POWER-LAW PHOSPHORUS ENRICHMENT IN AN OXIDISING SILICON-ON-INSULATOR FILM

The line under comment:

C/C₀ = (W₀/W)^p, with p = 1 − 1/(bm)   (1)

A silicon film on a buried insulator is oxidised from above. Its thickness falls from W₀ to W, and its phosphorus concentration goes from C₀ to C. Diffusion keeps C uniform through the film, no phosphorus crosses the lower face, and phosphorus taken into the growing oxide stays where it was taken in.

SYMBOLS

▸ At “b”. b is the thickness of silicon consumed per thickness of oxide grown. When W changes by dW (a negative number), the oxide thickens by dx = −dW/b. If all consumed silicon stays in the oxide, b is also the number of silicon atoms per volume of oxide divided by the number per volume of silicon.

▸ At “m”. m is the phosphorus concentration in silicon divided by that in oxide, both taken at the moving interface and both per volume of their own phase. The newest oxide therefore holds C/m. If a source defines the inverse ratio k = 1/m, the exponent reads p = 1 − k/b.

▸ At “bm”. Let n be the number of silicon atoms per volume of film. The film has C/n phosphorus atoms per silicon atom. The newest oxide has (C/m)/(bn). The first divided by the second is bm, so bm is the segregation ratio counted per silicon atom instead of per volume.

▸ At the numbers. The model film starts at W₀ = 100 nm with C₀ = 10¹⁸ cm⁻³ and is thinned to W = 40 nm. The values b = 0.44 and m = 10 are assumed, so the results below belong to the model.

FIRST DERIVATION: THE PHOSPHORUS INVENTORY

▸ At “the film loses phosphorus”. Per unit area the film holds Q = CW. The lower face is sealed, so Q changes through capture by new oxide alone. While the film thins by −dW, the new oxide slice has thickness −dW/b and concentration C/m. It takes up −C dW/(bm). Hence

d(CW) = C dW/(bm).   (2)

Both sides are negative during oxidation.

▸ At “older oxide does not appear in (2)”. Phosphorus in the oxide is immobile, so a slice keeps the content it had when it formed. It neither returns phosphorus to the film nor takes up more.

▸ At “integrate”. Divide (2) by CW:

d ln(CW) = [1/(bm)] d ln W.

With b and m constant, integration from the starting state gives

CW/(C₀W₀) = (W/W₀)^(1/(bm)).   (3)

Multiplying by W₀/W gives C/C₀ = (W₀/W)^(1 − 1/(bm)), which is (1).

▸ At “where did time go?”. Equation (2) links changes of C to changes of W. The oxidation rate cancels, so two oxidation schedules that end at the same W end at the same C.

▸ At “dW is infinitesimal”. The balance can also be run with finite slices. Let the film be j nm thick and remove 1 nm of silicon, with the capture set by the concentration before the cut. The new concentration is the old one times

[j − 1/(bm)]/(j − 1).

Multiplying these factors from 100 nm down to a remaining 40 nm gives C/C₀ = 2.033. Equation (1) gives 2.030. The difference comes from the finite slice, since capture is not updated within it.

SECOND DERIVATION: DIFFUSION WITH A MOVING BOUNDARY

Here uniformity is not put in. It comes out of Fick's law in the limit of fast diffusion.

▸ At “the diffusion problem”. Let y be the height above the lower face, so that silicon fills 0 < y < W(t). The upper interface moves down at speed v = −dW/dt > 0. Inside the film

∂C/∂t = D ∂²C/∂y²,   (4)

with D the same at all heights. The sealed face requires ∂C/∂y = 0 at y = 0.

▸ At “the condition on the moving interface”. Let Cₛ be the concentration in silicon at y = W. Seen from the interface, phosphorus arrives from the silicon at the rate −D ∂C/∂y + vCₛ. The first term is diffusion and the second is the sweep of the interface through the film. Oxide leaves the interface at speed v/b, carrying Cₛ/m. Nothing is stored at the interface, so

−D ∂C/∂y + vCₛ = vCₛ/(bm),

or

D ∂C/∂y = p v Cₛ at y = W.   (5)

For p > 0 the concentration rises towards the interface, and diffusion carries the rejected phosphorus down into the film.

▸ At “fix the moving boundary”. Use ξ = y/W, which runs from 0 to 1, and s = ln(W₀/W), which grows as the film thins. Write C(y,t) = u(ξ,s). Then ds/dt = v/W, and at fixed y, ∂ξ/∂t = ξv/W. The chain rule turns (4) and its boundary conditions into

ε(∂u/∂s + ξ ∂u/∂ξ) = ∂²u/∂ξ², with ε = vW/D,   (6)

∂u/∂ξ = 0 at ξ = 0, and ∂u/∂ξ = εpu at ξ = 1.   (7)

The number ε compares the diffusion time W²/D with the thinning time W/v. Fast diffusion means the limit ε → 0.

▸ At “take the limit”. The rate may vary during the run, so write ε = δ e(s), where e(s) is a fixed, bounded, positive function and δ → 0. Expand u = u₀ + δu₁ + … and start from a profile whose leading part is the uniform value C₀.

At order zero, ∂²u₀/∂ξ² = 0 with zero slope at both ends. So u₀ depends on s alone: the film is uniform.

At order δ, the term ξ ∂u₀/∂ξ vanishes and (6) gives

∂²u₁/∂ξ² = e(s) du₀/ds.

Integrate from the sealed face, where the slope is zero, to ξ = 1. The slope there is e(s) du₀/ds. Condition (7) sets the same slope equal to e(s) p u₀. Since e(s) is positive, it cancels:

du₀/ds = p u₀.   (8)

Thus u₀ = C₀ exp(ps) = C₀(W₀/W)^p, which is (1).

▸ At “why go to order δ?”. Order zero fixes the shape of the profile and leaves its height free. The height follows from the requirement that the small slope u₁ meets both boundary conditions. A uniform leading profile is therefore compatible with a nonzero flux: the slope is of order δ, while D in units of vW is of order 1/δ.

▸ At “how uniform is uniform?”. Integrating the order-δ equation twice gives u₁ = e(s) p u₀ ξ²/2 plus a function of s. To first order in ε, the relative difference between the upper and lower faces is εp/2.

▸ At “what does a finite ε do to the exponent?”. Choose a schedule with vW constant, so that ε is constant. Equation (6) then has solutions u = exp(λs) g(ξ), with

g″ − εξg′ = ελg, g(0) = 1, g′(0) = 0.

Matching powers of ξ gives

g = 1 + ελξ²/2 + ε²λ(λ + 2)ξ⁴/24 + ….

Put this into g′(1) = εp g(1) and divide by ε:

λ + ελ(λ + 2)/6 = p + εpλ/2 + terms of order ε².

At ε = 0 this gives λ = p. Using λ = p in the terms with ε then gives

λ = p − εp(1 − p)/3 + terms of order ε².   (9)

Since 1 − p = 1/(bm), the correction lowers the exponent when p > 0.

▸ At “a number for ε”. Assume D = 2 × 10⁻¹³ cm²/s and a starting interface speed v = 0.01 nm/s, with vW then held constant. This gives ε = 0.050. The full condition g′(1) = εp g(1) has the root λ = 0.76979, against p = 0.77273. Started from its own profile g, this solution multiplies the concentration at each fixed ξ by 2.025 over the run. The limit ε → 0 gives 2.030.

WHAT EACH ROUTE ASSUMES

▸ Common to both. The geometry is one-dimensional. Phosphorus is conserved, the lower face is sealed, and the interface stores none. Phosphorus in the oxide is immobile. The ratio m holds at the interface at each moment, and b and m are constant. The film thins steadily in the sense that v > 0, though v may vary.

▸ The inventory route. It assumes that C is uniform at each moment. It uses no law of diffusion, so D may depend on concentration, height or time as long as uniformity holds.

▸ The diffusion route. It assumes Fick's law without drift, a D that does not vary with height or concentration, and a profile that can be expanded in δ with a uniform leading part at the start. In return it derives the uniformity and gives the size of the first departure from it. Equation (9) needs the further premise that vW/D is constant.

▸ How far the routes are independent. Both rest on conservation and on segregation at the interface. The first integrates the total content of a film declared uniform. The second solves a local equation and obtains the growth rate from the compatibility of two boundary conditions.

READING THE RESULT

▸ At “enrichment”. For W < W₀, equation (1) gives C > C₀ when bm > 1. The condition is not m > 1. With the assumed b, the threshold is m = 1/b = 2.27. Take a second model dopant with assumed m = 1.5. It is more concentrated in silicon than in adjacent oxide, yet the same thinning gives C/C₀ = 0.624. The new oxide is thicker than the silicon it replaces, and this outweighs its lower concentration.

▸ At “the concentration rises, so the film gains phosphorus”. It does not. Equation (3) shows that the content CW falls for finite positive m. In the model film C rises to 2.03 × 10¹⁸ cm⁻³, while the fraction of phosphorus retained falls to 0.812. Concentration rises because thickness falls by a larger factor than content.

▸ At “the limits”. For m → ∞ the oxide takes up nothing, p → 1 and C/C₀ → W₀/W. For bm = 1 the oxide takes phosphorus and silicon in the proportion in which the film holds them, and C stays at C₀. For bm < 1 the exponent is negative, and C tends to zero as W does.

The plot below shows C/C₀ from (1) against W on logarithmic axes, with W₀ = 100 nm and b = 0.44 held fixed. Each value of m gives a straight line that starts from C/C₀ = 1 at W = W₀. As the film thins, the line for m = 10 rises but stays below the limit m → ∞, while the line for m = 1.5 falls.

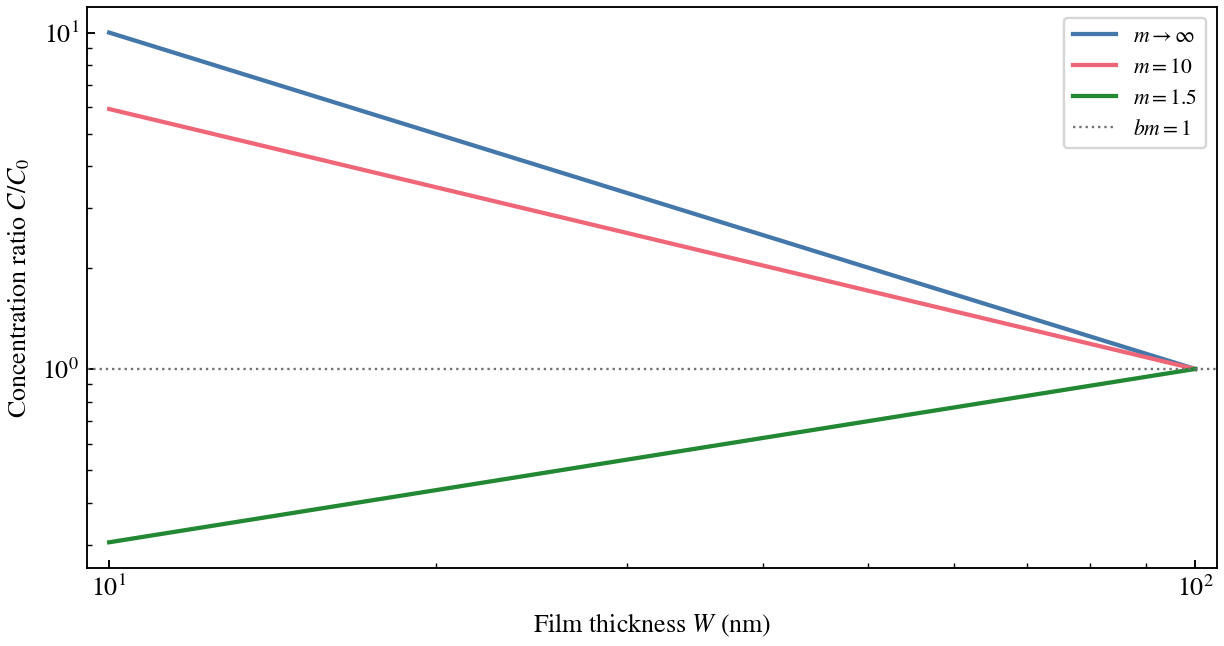

▸ At “where is the missing phosphorus?”. New oxide forms at the silicon interface, so the oldest oxide lies outermost. Let z be the depth below the outer surface of the grown oxide. The slice at z formed when the film thickness was W₀ − bz, hence

C_ox(z) = (C₀/m)(1 − bz/W₀)^(−p).   (10)

Integrating from z = 0 to the final oxide thickness X = (W₀ − W)/b gives

C₀W₀[1 − (W/W₀)^(1/(bm))],

which is the loss found from (3). In the model, X is 136 nm, and C_ox runs from 1.00 × 10¹⁷ cm⁻³ at the outer surface to 2.03 × 10¹⁷ cm⁻³ at the silicon.

▸ At “m from the mean oxide concentration”. The final film concentration divided by the mean oxide concentration is 14.7 in the model, although m = 10. The mean includes oxide that formed when the film was less concentrated. The definition of m calls for the oxide value at the interface.

▸ At “immobile in the oxide”. Suppose instead that phosphorus redistributes through the oxide until the whole oxide holds C/m, with none lost from its outer surface. Conservation then reads

CW + (C/m)(W₀ − W)/b = C₀W₀,

so

C/C₀ = 1/[W/W₀ + (1 − W/W₀)/(bm)].   (11)

This is not a power law. For the model film it gives 1.86, below the 2.03 of (1). Older oxide takes up further phosphorus as the film grows more concentrated, whereas immobile phosphorus leaves that oxide at its earlier value.

▸ At “find m from a measured enrichment”. With r = C/C₀, equation (1) gives p = ln r/ln(W₀/W) and

m = 1/{b[1 − ln r/ln(W₀/W)]}.   (12)

Differentiating at fixed b and W₀/W,

dm/m = [bm/ln(W₀/W)] dr/r.   (13)

For the model film the bracket is 4.80. A small relative error in r is multiplied by this factor in m. At fixed thinning the factor grows in proportion to m, because an oxide that captures little phosphorus leaves little trace of m in the film. At fixed m, thinning the film further reduces it.